An electroabsorption modulator is to pass its light at 5 MV/m and absorb it at 10 MV/m. The photon energy lies below the semiconductor's gap by a detuning $D$, and absorption is possible because the field lets electron–hole pairs form by tunnelling. Three lasers are on offer, with $D$ = 25, 50 and 100 meV. Which one fits, and how far may $D$ drift?

The data sheet is calculated for a model semiconductor with parabolic bands, a reduced mass of 0.06 electron masses and a uniform field. Attraction between electron and hole is left out, as is broadening. The vertical axis shows absorption $\alpha$ times light frequency $\omega$, relative to its zero-field value 100 meV above the gap. "Pass" means below the dashed level, "absorb" means above it.

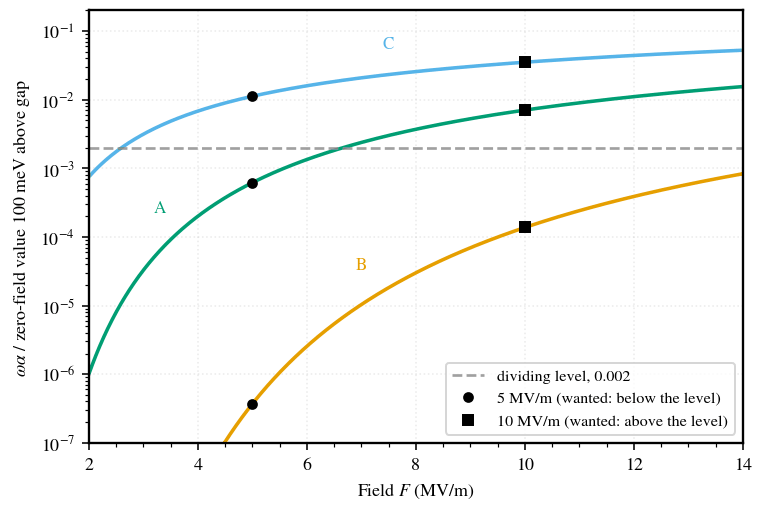

**Step 1: Assign the curves.** At a given field, a larger detuning means a longer tunnelling path and less absorption. From top to bottom, the curves therefore belong to 25, 50 and 100 meV.

**Step 2: Choose the laser.** Look for the curve whose circle lies below the dashed line and whose square lies above it. Only the 50 meV laser meets both demands. The 100 meV laser has by far the largest ratio between its two states, but a modulator with a fixed dividing level also needs the right absolute absorption. Follow its curve to the right edge to see whether 14 MV/m would rescue it.

**Step 3: Find the tolerance.** The chosen curve crosses the dashed line at about 6.6 MV/m. This one reading also serves other detunings, because the field enters mainly through the ratio $D/F^{2/3}$. Keeping that ratio fixed moves the crossing to either operating field:

$$D_{\min}\approx50\left(\frac{5}{6.6}\right)^{2/3}\approx42\ \text{meV},\qquad D_{\max}\approx50\left(\frac{10}{6.6}\right)^{2/3}\approx66\ \text{meV}.$$

The absorption also carries a factor $F^{1/3}$. It puts the 42 meV case at 0.0018 for 5 MV/m and the 66 meV case at 0.0023 for 10 MV/m, so both ends still satisfy the specification.

**Result.** Within the model, take the 50 meV laser. At fixed photon energy, the gap may shrink by about 8 meV or grow by about 16 meV. With a tunable laser, 54 meV would centre the window.

**Before ordering.** Electron–hole attraction can change this choice. For this mass and a dielectric constant of 12.9, it raises the below-gap absorption at 5 MV/m about 8 to 10 times. Move the chosen circle up by that factor and it passes the dashed line. For such a material, repeat the selection with attraction included, starting at a larger detuning.